# Uniform coordinate scaling of short-range functionals

## Premises and conventions

Hartree atomic units are used in the derivation. The short-range interaction is
$$w^{\omega}(r)=\frac{\operatorname{erfc}(\omega r)}{r},\qquad \omega\ge 0,$$
and $W^{\omega}$ is its sum over all electron pairs. The scaled density
$$n_\gamma(\mathbf r)=\gamma^3 n(\gamma\mathbf r),\qquad \gamma>0,$$
holds the same number $N$ of electrons as $n$; $\gamma>1$ compresses it.

Let $\Phi[n]$ minimise $\langle T\rangle$ among antisymmetric wave functions with density $n$. The premise is that this minimiser is a single determinant, unique up to a phase. With the Hartree energy $U^{\omega}[n]=\frac12\iint n(\mathbf r)n(\mathbf r')w^{\omega}(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'$, define

$$E_x^{\mathrm{sr},\omega}[n]=\langle\Phi[n]|W^{\omega}|\Phi[n]\rangle-U^{\omega}[n].$$

For correlation, let $\lambda$ multiply the interaction at fixed $\omega$:

$$F^{\omega,\lambda}[n]=\inf_{\Psi\to n}\langle\Psi|T+\lambda W^{\omega}|\Psi\rangle,$$
$$E_c^{\mathrm{sr},\omega,\lambda}[n]=F^{\omega,\lambda}[n]-\langle\Phi[n]|T+\lambda W^{\omega}|\Phi[n]\rangle.$$

When $\lambda$ is not written, it equals 1.

## Step 1: scale the wave function

For each $\Psi$ with density $n$, set
$$\Psi_\gamma(\mathbf r_1,\dots,\mathbf r_N)=\gamma^{3N/2}\,\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N),$$
with spins unchanged. This function is normalised and has density $n_\gamma$.

**Predict:** which powers of $\gamma$ come out of $T$ and $W^{\omega}$, and what happens to $\omega$?

Substitute $\mathbf r_i'=\gamma\mathbf r_i$. Two derivatives give $\gamma^2$, while
$$w^{\omega}(r'/\gamma)=\gamma\,\frac{\operatorname{erfc}(\omega r'/\gamma)}{r'}=\gamma\,w^{\omega/\gamma}(r').$$
Hence
$$\langle\Psi_\gamma|T|\Psi_\gamma\rangle=\gamma^2\langle\Psi|T|\Psi\rangle,\qquad \langle\Psi_\gamma|W^{\omega}|\Psi_\gamma\rangle=\gamma\langle\Psi|W^{\omega/\gamma}|\Psi\rangle.$$

## Step 2: obtain exchange scaling

**Predict:** is the minimiser for $n_\gamma$ the scaled minimiser for $n$?

Yes. The map $\Psi\mapsto\Psi_\gamma$ has an inverse, so it pairs every wave function of $n$ with one of $n_\gamma$. It multiplies every kinetic energy by the same $\gamma^2$, so it preserves their order. Thus $\Phi[n_\gamma]=\Phi[n]_\gamma$ up to a phase.

The same substitution gives $U^{\omega}[n_\gamma]=\gamma U^{\omega/\gamma}[n]$. Subtracting it from the scaled interaction energy yields

$$\boxed{E_x^{\mathrm{sr},\omega}[n_\gamma]=\gamma\,E_x^{\mathrm{sr},\omega/\gamma}[n]}$$

## Step 3: obtain correlation scaling

**Predict:** after $\gamma^2$ is taken outside $T+\lambda W^{\omega}$, what coupling remains?

By Step 1,
$$\langle\Psi_\gamma|T+\lambda W^{\omega}|\Psi_\gamma\rangle=\gamma^2\left\langle\Psi\left|T+\frac{\lambda}{\gamma}W^{\omega/\gamma}\right|\Psi\right\rangle.$$

Taking the infimum over the paired wave functions gives $F^{\omega,\lambda}[n_\gamma]=\gamma^2F^{\omega/\gamma,\lambda/\gamma}[n]$. The expectation value in $\Phi[n_\gamma]$ scales the same way. Subtract it and set $\lambda=1$:

$$\boxed{E_c^{\mathrm{sr},\omega}[n_\gamma]=\gamma^2E_c^{\mathrm{sr},\omega/\gamma,\lambda=1/\gamma}[n]}$$

If short-range correlation is instead defined as full-range correlation minus the correlation energy of the interaction $\operatorname{erf}(\omega r)/r$, the same law holds. Each of the two terms obeys the proof above, because $\operatorname{erf}(\omega r)/r$ scales as $w^{\omega}$ does.

## Step 4: see what fixed $\omega$ does

**Predict:** for $\gamma>1$, is $E_x^{\mathrm{sr},\omega}[n_\gamma]$ above or below $\gamma E_x^{\mathrm{sr},\omega}[n]$?

For a determinant with spin density matrices $\rho_\sigma$,
$$E_x^{\mathrm{sr},\omega}=-\frac12\sum_\sigma\iint|\rho_\sigma(\mathbf r,\mathbf r')|^2w^{\omega}(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'.$$
Since $\partial w^{\omega}/\partial\omega=-(2/\sqrt\pi)e^{-\omega^2r^2}$,
$$\frac{\partial E_x^{\mathrm{sr},\omega}}{\partial\omega}=\frac1{\sqrt\pi}\sum_\sigma\iint|\rho_\sigma|^2e^{-\omega^2|\mathbf r-\mathbf r'|^2}\,d^3r\,d^3r'>0.$$

For $\omega>0$ and $\gamma>1$, the range parameter $\omega/\gamma$ is smaller than $\omega$. Therefore
$$E_x^{\mathrm{sr},\omega}[n_\gamma]=\gamma E_x^{\mathrm{sr},\omega/\gamma}[n]<\gamma E_x^{\mathrm{sr},\omega}[n].$$
Compression at fixed $\omega$ makes short-range exchange more negative than linear scaling would. At $\omega=0$ linear scaling returns.

## Step 5: differentiate to get the virial relation

Assume that $v_x=\delta E_x^{\mathrm{sr},\omega}/\delta n$ exists at fixed $\omega$, and that $n\,v_x\,\mathbf r$ gives no surface term at infinity.

**Predict:** what extra term appears on the right when the exchange law is differentiated at $\gamma=1$?

The right side gives $E_x^{\mathrm{sr},\omega}-\omega\,\partial E_x^{\mathrm{sr},\omega}/\partial\omega$, because $\omega/\gamma$ also varies. On the left,
$$\left.\frac{\partial n_\gamma}{\partial\gamma}\right|_{1}=3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf r n).$$
The chain rule and one integration by parts give

$$\boxed{E_x^{\mathrm{sr},\omega}-\omega\frac{\partial E_x^{\mathrm{sr},\omega}}{\partial\omega}=-\int n\,\mathbf r\cdot\nabla v_x\,d^3r}$$

## Step 6: apply the law to jellium

Take spin-unpolarised jellium in the limit of infinite volume, with plane waves filled up to $k_F$ and $n=k_F^3/(3\pi^2)$.

**Predict:** which single ratio can control the exchange attenuation?

Compression by $\gamma$ sends $k_F$ to $\gamma k_F$, which suggests $\omega/k_F$. An explicit calculation proves it. First, integration by parts gives the Fourier transform of the interaction:
$$\tilde w^{\omega}(q)=\frac{4\pi}{q}\int_0^\infty\sin(qr)\operatorname{erfc}(\omega r)\,dr=\frac{4\pi}{q^2}\left(1-e^{-q^2/4\omega^2}\right).$$

Inserting plane waves in the exchange formula of Step 4, and summing over two spins, gives the energy per electron
$$\varepsilon_x^{\omega}=-\frac1n\int_{k<k_F}\int_{k'<k_F}\frac{d^3k\,d^3k'}{(2\pi)^6}\,\tilde w^{\omega}(|\mathbf k-\mathbf k'|).$$

At fixed $\mathbf q=\mathbf k-\mathbf k'$, the remaining integral is the overlap volume of two spheres of radius $k_F$ whose centres are $q$ apart. With $t=q/(2k_F)$, two spherical caps of height $k_F(1-t)$ give
$$\frac{4\pi k_F^3}{3}P(t),\qquad P(t)=1-\frac{3t}{2}+\frac{t^3}{2},\qquad 0\le t\le1.$$
Division by $(2\pi)^3$ turns this volume into $nP(t)/2$. With $a=\omega/(2k_F)$, the angular integration over $\mathbf q$ leaves
$$\varepsilon_x^{\omega}=-\frac{2k_F}{\pi}\int_0^1P(t)\left(1-e^{-t^2/4a^2}\right)dt.$$

At $\omega=0$ the exponential is absent and $\int_0^1P\,dt=3/8$, so $\varepsilon_x^0=-3k_F/(4\pi)$. Define $A=\varepsilon_x^{\omega}/\varepsilon_x^0$ and $\eta=e^{-1/4a^2}$. The required integrals are
$$\int_0^1e^{-t^2/4a^2}dt=a\sqrt\pi\operatorname{erf}\frac1{2a},\qquad \int_0^1te^{-t^2/4a^2}dt=2a^2(1-\eta),$$
$$\int_0^1t^3e^{-t^2/4a^2}dt=8a^4(1-\eta)-2a^2\eta.$$
Combining them with weights $1,-3/2,1/2$ gives

$$\boxed{A(a)=1-\frac{8a}{3}\left[\sqrt\pi\operatorname{erf}\frac1{2a}-3a+4a^3+(2a-4a^3)\eta\right],\quad a=\frac{\omega}{2k_F}}$$

The exchange attenuation therefore depends on $\omega/k_F$ alone. For correlation, the law of Step 3 also changes $\lambda$, so it does not reduce the attenuation to this one ratio.

$\omega/k_F$ is the varied parameter in the plot of the attenuation $A$ for spin-unpolarised jellium; no other parameter has to be fixed. The curve falls steeply from near 1 at small $\omega/k_F$ and then flattens towards zero. At $\omega=k_F$ the short-range part retains only 9.7 % of the full-range exchange energy.

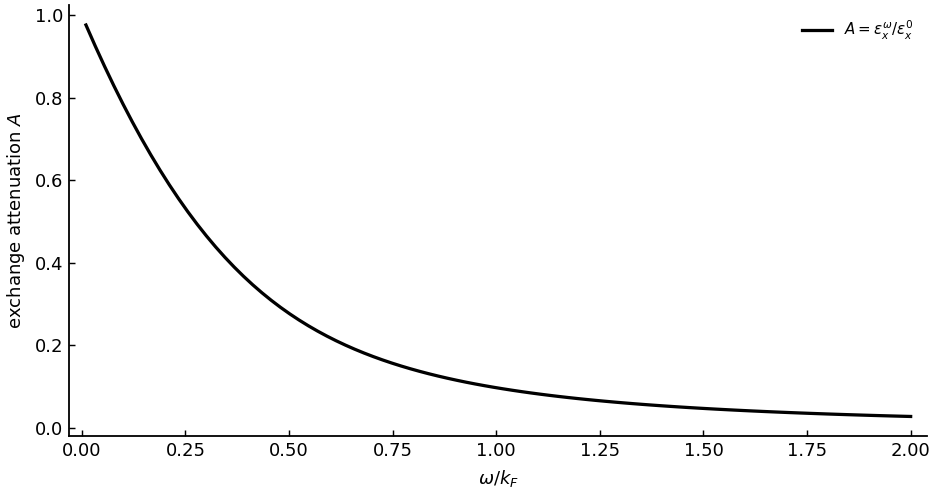

## Numerical illustration: a compressed and an expanded metal line

Consider a model wiring metal in the jellium picture. Its face-centred cubic cell contains four atoms, and each atom supplies an assumed 3 free electrons. The assumed cell edges are $\ell_c=$ 3.8 Å when compressed and $\ell_e=$ 4.2 Å when expanded. The assumed range parameter is $\omega=$ 0.2 Å$^{-1}$ in both states.

With $z$ free electrons per atom, $n=4z/\ell^3$, so
$$k_F=\frac{(12\pi^2z)^{1/3}}{\ell},\qquad \gamma=\frac{\ell_e}{\ell_c}.$$
Here $\gamma=$ 1.105. To restore units, $\varepsilon_x^{\omega}=-\dfrac{3k_Fa_0E_h}{4\pi}A(a)$, where $a_0$ is the Bohr radius and $E_h$ the hartree.

**Predict:** in which state does the fixed $\omega$ remove the larger fraction of exchange?

| Quantity | Compressed | Expanded |
|---|---:|---:|
| $k_F$ (Å$^{-1}$) | 1.864 | 1.686 |
| $\omega/k_F$ | 0.1073 | 0.1186 |
| $A$ | 0.7694 | 0.7477 |
| $\varepsilon_x^{\omega}$ (eV per electron) | −4.930 | −4.335 |

The expanded state loses more, because its $\omega/k_F$ is larger. Linear scaling from the expanded state at the same $\omega$ would give −4.791 eV for the compressed state. The correct law evaluates the expanded state at $\omega/\gamma=$ 0.1810 Å$^{-1}$ and then multiplies by $\gamma$, which gives −4.930 eV, in agreement with the table. In this model, the compressed short-range exchange energy is larger in magnitude than the linear estimate by 2.89 %.